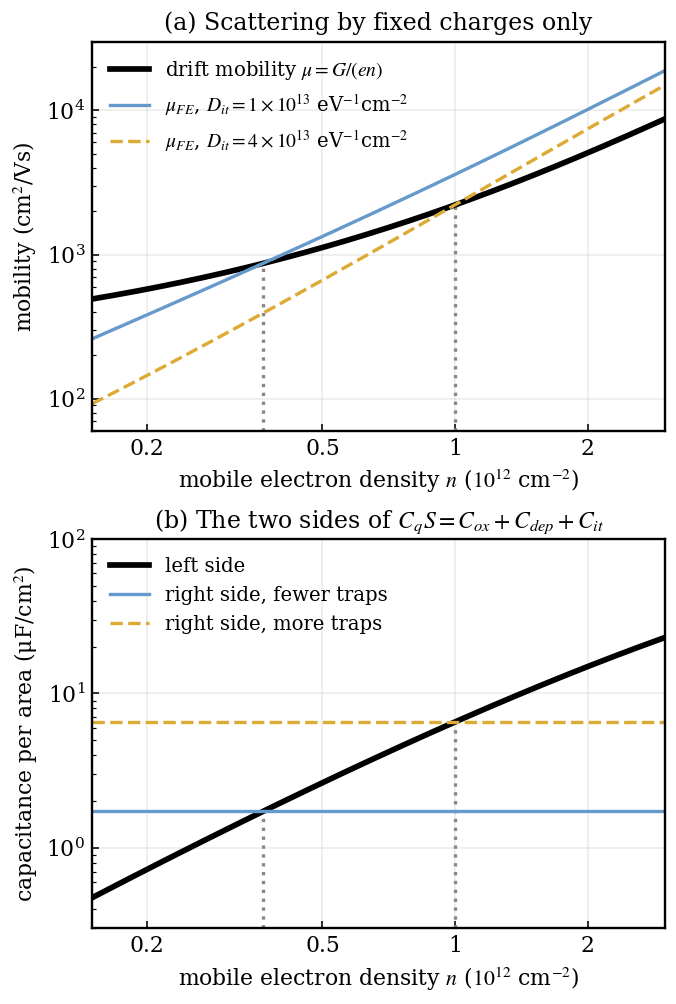

**Claim.** Take two transistors that differ only in trap density. For each, let the sum $R=C_{ox}+C_{dep}+C_{it}$ of oxide, depletion and trap capacitances be known: $R_1$ with fewer traps, $R_2$ with more. Then their transconductances at equal electron density $n$ determine the thermodynamic response $C_q=e^2\,dn/d\zeta$, where $\zeta$ is the chemical potential measured from the subband edge.

**Proof.** Let $G$ be the sheet conductance. With a rigid subband, a fraction $C_q/(C_q+R)$ of the nominal gate charge becomes mobile, so

$$\mu_{FE}=\frac{1}{C_{ox}}\frac{dG}{dV_G}=\frac{C_q}{C_q+R}\,\frac{1}{e}\frac{dG}{dn}.$$

If filled traps add no scattering, $dG/dn$ at fixed $n$ is the same in both samples. It cancels from the ratio $\rho$ of the field-effect mobilities, fewer traps over more:

$$\rho=\frac{C_q+R_2}{C_q+R_1}\quad\Rightarrow\quad C_q=\frac{R_2-\rho R_1}{\rho-1}.\qquad\blacksquare$$

**Test.** The curves are calculated for a model silicon-carbide channel at 300 K. Without phonons and surface roughness, its mobilities lie far above those of real devices.

Follow the left dotted line in (a) upwards. It passes the dashed curve, then ends where blue meets black; the two heights give $\rho\approx2.2$. The horizontal lines in (b) supply $R_1\approx1.7$ and $R_2\approx6.5$ μF/cm². Hence

$$C_q\approx\frac{6.5-2.2\times1.7}{1.2}\approx2.3\ \text{μF/cm}^2.$$

Thermodynamics gives a separate value. For dilute, non-interacting electrons $C_q\approx e^2n/k_BT$, which is 6.2 μF/cm² for every $10^{12}$ cm⁻². Multiply by the density at the foot of the dotted line: the result agrees, with no mobility used.

The same crossing also fixes a slope. There $\mu_{FE}=\mu$, and since $G=en\mu$,

$$\frac{d\ln\mu}{d\ln n}=\frac{R_1}{C_q}\approx\frac{1.7}{2.3}\approx0.74.$$

Check it on the black curve in (a) between $n=0.2$ and $0.5$: the mean logarithmic slope is about 0.7.